# Mean transition count of bus-invert coding

**Student:** A bus has $N$ data lines. Bus-invert coding adds one more line and is meant to lower the number of transitions. How can more wires switch less?

**Lecturer:** The extra line buys a choice between two patterns for each word. Here are the premises.

1. $N$ is even and at least 2. In cycle $t=0,1,2,\dots$ the source delivers a word $b_t$ of $N$ bits.
2. The words are independent of one another, and each of the $2^N$ words has probability $2^{-N}$.
3. The invert line carries a bit $s_t$. Data line $i$ carries $y_{t,i}=b_{t,i}\oplus s_t$, where $\oplus$ is addition modulo 2. Thus $s_t=0$ sends the word as it is, and $s_t=1$ sends its complement.
4. A transition is a change of the logic value of one line between consecutive cycles. Rising and falling changes each count as one, and the invert line counts like any other line.
5. Each line changes at most once per cycle.

The receiver recovers the word from $b_{t,i}=y_{t,i}\oplus s_t$, since $s_t\oplus s_t=0$. The encoder may therefore choose $s_t$ freely.

**Student:** And what do we want to find?

**Lecturer:** The smallest mean number of transitions per cycle that any choice of the invert bits can reach. Call it $M_N$. The comparison is an uncoded bus of $N$ lines that carries the same words.

## The two costs

**Student:** The cost must depend on whether the previous word was sent inverted. That looks like a process with memory.

**Lecturer:** Write out the change on data line $i$:

$$
y_{t,i}\oplus y_{t-1,i}=(b_{t,i}\oplus b_{t-1,i})\oplus f_t,\qquad f_t=s_t\oplus s_{t-1}.
$$

The bit $f_t$ is 1 if the invert line toggles and 0 if it keeps its value. Let $K_t$ be the number of positions in which the source words $b_t$ and $b_{t-1}$ differ.

- If $f_t=0$, the data lines that change are those $K_t$ positions, and the invert line rests. The cost is $K_t$.
- If $f_t=1$, the data lines that change are the other $N-K_t$ positions, and the invert line adds one transition. The cost is $N+1-K_t$.

Neither cost contains $s_{t-1}$ by itself. The memory has dropped out.

**Student:** My encoder compares the new word with what is on the wires, though, and not with the previous source word.

**Lecturer:** Let $H_t$ be the number of positions in which $b_t$ differs from the data-line pattern $y_{t-1}$. Sending $b_t$ uninverted costs $H_t+s_{t-1}$, because the invert line must go from $s_{t-1}$ to 0. Sending it inverted costs $N-H_t+(1-s_{t-1})$. The two costs add up to $N+1$.

If $s_{t-1}=0$, then $H_t=K_t$, and the costs are $K_t$ and $N+1-K_t$. If $s_{t-1}=1$, then $H_t=N-K_t$, and the costs are $N+1-K_t$ and $K_t$. It is the same pair with the labels exchanged.

## The optimum choice

**Student:** So I take the cheaper one each time. But that is greedy. Couldn't a costlier choice now put the bus in a better state for the next word?

**Lecturer:** No. For any sequence of invert bits, the number of transitions $T_t$ in cycle $t$ obeys

$$
T_t\ \ge\ \min(K_t,\;N+1-K_t).
$$

The right-hand side depends on the source words alone, so no earlier choice can change it. The greedy encoder reaches this bound in every cycle, because $f_t$ can be chosen freely through $s_t=s_{t-1}\oplus f_t$. Its total over any number of cycles is therefore the smallest possible, even against an encoder that knows all future words.

**Student:** What about ties?

**Lecturer:** The costs differ by $N+1-2K_t$. This is odd for even $N$, so it cannot vanish. Toggling is cheaper when $N+1-K_t<K_t$, which for integer $K_t$ means $K_t\ge N/2+1$. The optimum rule is

$$
f_t=1\ \text{ if } K_t>N/2,\qquad f_t=0\ \text{ if } K_t\le N/2 .
$$

**Student:** If exactly half the data bits differ, then half the data lines change either way. Why not toggle there too?

**Lecturer:** Because the invert line would then change as well. Keeping costs $N/2$, and toggling costs $N/2+1$. An encoder that toggles at $K_t=N/2$ pays one extra transition whenever that case occurs.

The rule also bounds each single cycle: the cost never exceeds $N/2$. For $K_t\le N/2$ the cost is $K_t$, and for $K_t\ge N/2+1$ it is $N+1-K_t\le N/2$.

## The distribution of the differences

**Student:** Now we need the probability of each $K_t$. Can I treat the differences as fair coin flips?

**Lecturer:** Yes, and premise 2 shows why. Hold $b_{t-1}$ fixed. The map from $b_t$ to the difference word $b_t\oplus b_{t-1}$ is one-to-one on the $2^N$ words, since adding $b_{t-1}$ again undoes it. As $b_t$ is uniform and independent of $b_{t-1}$, the difference word is uniform too. Among the $2^N$ difference words, $\binom{N}{k}$ have exactly $k$ ones. Hence

$$
P(K_t=k)=\frac{1}{2^N}\binom{N}{k},\qquad k=0,1,\dots,N .
$$

On the uncoded bus the number of transitions is $K_t$ itself. Each of the $N$ bits differs with probability $1/2$, so the uncoded mean is $N/2$.

**Student:** Then I put the mean $K=N/2$ into the minimum and get $N/2$ again. Where is the saving?

**Lecturer:** The minimum has to be taken in each cycle before the average. Words with $K>N/2$ are replaced by something cheaper, while words with $K\le N/2$ keep their cost. The mean of the minimum is

$$
M_N=\frac{1}{2^N}\left[\sum_{k=0}^{N/2}k\binom{N}{k}+\sum_{k=N/2+1}^{N}(N+1-k)\binom{N}{k}\right].
$$

## Evaluating the sum

**Student:** Two half-sums of binomial coefficients. Do they have a closed form?

**Lecturer:** Together they do. In the second sum put $j=N+1-k$. As $k$ runs from $N/2+1$ to $N$, $j$ runs from $N/2$ down to 1. The symmetry of the binomial coefficients gives

$$
\binom{N}{k}=\binom{N}{N+1-j}=\binom{N}{j-1}.
$$

In the first sum the term $k=0$ vanishes, and we rename $k$ as $j$. Both sums now have the same range and the same factor $j$:

$$
2^N M_N=\sum_{j=1}^{N/2}j\left[\binom{N}{j}+\binom{N}{j-1}\right]
=\sum_{j=1}^{N/2}j\binom{N+1}{j}.
$$

The last step is Pascal's rule.

**Student:** The factor $j$ is still in the way.

**Lecturer:** It cancels against the factorial in the denominator:

$$
j\binom{N+1}{j}=\frac{(N+1)!}{(j-1)!\,(N+1-j)!}=(N+1)\binom{N}{j-1}.
$$

With $i=j-1$ we get

$$
2^N M_N=(N+1)\sum_{i=0}^{N/2-1}\binom{N}{i}.
$$

This sum covers all coefficients below the central one. By symmetry, those above the central one have the same sum. All of them together, with the central one, make $2^N$. Therefore

$$
\sum_{i=0}^{N/2-1}\binom{N}{i}=\frac12\left[2^N-\binom{N}{N/2}\right].
$$

Division by $2^N$ gives the result:

$$
\boxed{M_N=\frac{N+1}{2}\,(1-p_N),\qquad p_N=\frac{1}{2^N}\binom{N}{N/2}}
$$

Here $p_N$ is the probability that exactly half the data bits differ between consecutive words.

**Student:** I want to see it on a case I can count by hand.

**Lecturer:** Take $N=2$. There are four difference words.

| Difference word | $K$ | Cost if kept | Cost if toggled | Smaller cost |
|---|---|---|---|---|
| 00 | 0 | 0 | 3 | 0 |
| 01 | 1 | 1 | 2 | 1 |
| 10 | 1 | 1 | 2 | 1 |
| 11 | 2 | 2 | 1 | 1 |

The mean of the last column is $3/4$. The formula has $p_2=2/4=1/2$ and gives $M_2=(3/2)(1/2)=3/4$. The uncoded mean is 1.

## Which lines make the transitions

**Student:** How much of $M_N$ is the invert line itself?

**Lecturer:** It toggles when $K>N/2$. The cases $K<N/2$ and $K>N/2$ are equally probable, and together they have probability $1-p_N$. The invert line therefore makes $(1-p_N)/2$ transitions per cycle on average. Subtracting this from $M_N$ leaves

$$
\frac{N}{2}(1-p_N)
$$

for the data lines. The distribution of difference words and the rule both treat all data lines alike, so each data line also makes $(1-p_N)/2$ transitions per cycle. All $N+1$ lines have the same mean activity.

**Student:** So each line is quieter than on the uncoded bus, where the activity is $1/2$, but there is one line more. Could the extra line eat up the gain?

**Lecturer:** Subtract the two means:

$$
\frac{N}{2}-M_N=\frac{(N+1)p_N-1}{2}.
$$

The gain is positive if $p_N>1/(N+1)$. To prove this, look at the ratio

$$
\binom{N}{k+1}\Big/\binom{N}{k}=\frac{N-k}{k+1},
$$

which exceeds 1 for $k\le N/2-1$. The probabilities thus rise up to $k=N/2$, and by symmetry they fall beyond it. So $p_N$ is the largest of $N+1$ probabilities that add up to 1 and are not all equal. It must exceed their average, $1/(N+1)$. Under the stated premises the coding lowers the mean for every even $N\ge2$.

## What a wide group does to the gain

**Student:** Then I should code as many lines as possible in one group, and the percentage saved will grow?

**Lecturer:** Let us bound it. Write $N=2m$. Separating the even and odd factors of $(2m)!$ gives

$$
p_N=\frac{(2m)!}{2^{2m}(m!)^2}=\prod_{j=1}^{m}\frac{2j-1}{2j}.
$$

Square this and multiply by $N+1=2m+1$. The odd factors can be regrouped in neighbouring pairs:

$$
(N+1)\,p_N^2=\prod_{j=1}^{m}\frac{(2j-1)(2j+1)}{(2j)^2}
=\prod_{j=1}^{m}\left(1-\frac{1}{4j^2}\right)<1 .
$$

Hence $p_N<1/\sqrt{N+1}$. The fractional saving $r_N$ relative to the uncoded mean satisfies

$$
r_N=\frac{N/2-M_N}{N/2}=\frac{(N+1)p_N-1}{N}
<\frac{\sqrt{N+1}-1}{N}=\frac{1}{\sqrt{N+1}+1}.
$$

The last equality uses $N=(\sqrt{N+1}-1)(\sqrt{N+1}+1)$. The bound tends to zero as $N$ grows, and $r_N$ is positive, so the fractional saving of a single group tends to zero as well.

The exact saving $r_N$ lies below the bound $1/(\sqrt{N+1}+1)$ at every even $N$ in the plot, which runs from $N=2$ to $N=$ 64 for independent, uniformly distributed words. Both fall as the group widens, the exact saving from 25 % to 8.53 %.

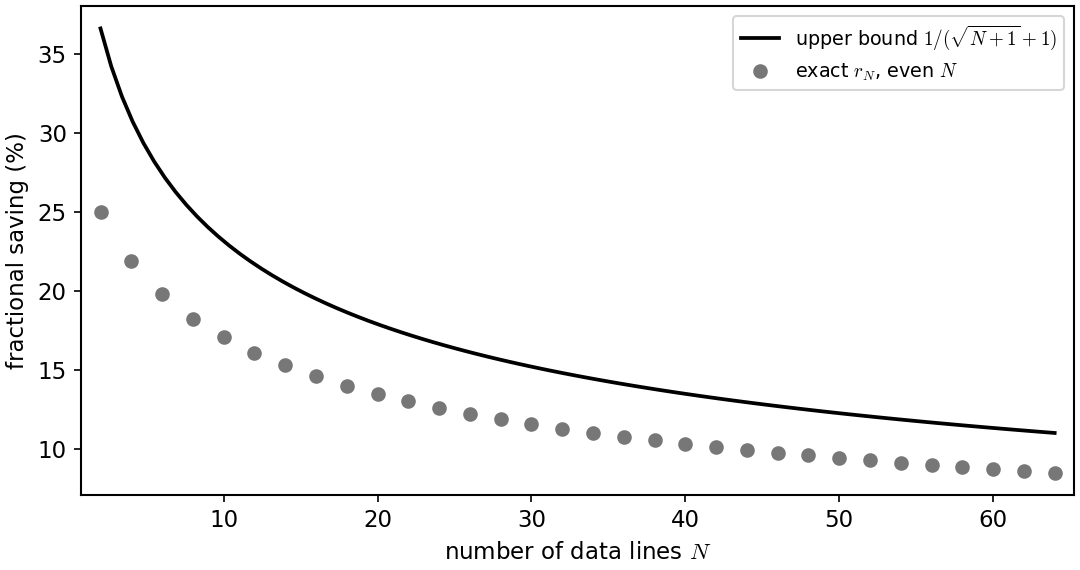

**Student:** Why does it shrink, in terms of the words?

**Lecturer:** The variance of $K$ is $N/4$, the sum of $N$ independent bit variances of $1/4$. The standard deviation is $\sqrt N/2$, and relative to the mean $N/2$ it is $1/\sqrt N$. In a wide group the differences crowd around one half in relative terms, and there the two choices cost nearly the same fraction of $N$.

## A 64-bit bus coded as one group

**Student:** Put in my bus: 64 data lines, one invert line, random data.

**Lecturer:** The probability that exactly half the bits differ is

$p_N$ = 0.09935.

With 65 lines in total, the boxed formula gives

$M_N$ = 29.27 transitions per cycle,

against 32 for the uncoded bus. The mean falls by 2.73 transitions per cycle, which is a fractional saving of 8.53 %. The bound derived above is 11.0 %.

Of the coded mean, the data lines contribute 28.82 transitions and the invert line 0.450.

**Student:** And the signalling energy?

**Lecturer:** That needs one more premise: every transition on every line costs the same energy, and the energy of the encoder and decoder is left out. The mean line energy is then proportional to the mean transition count, so it falls by the same 8.53 %. The largest possible count in one cycle drops from 64 on the uncoded bus to 32 on the coded one, and so the largest line energy per cycle is halved.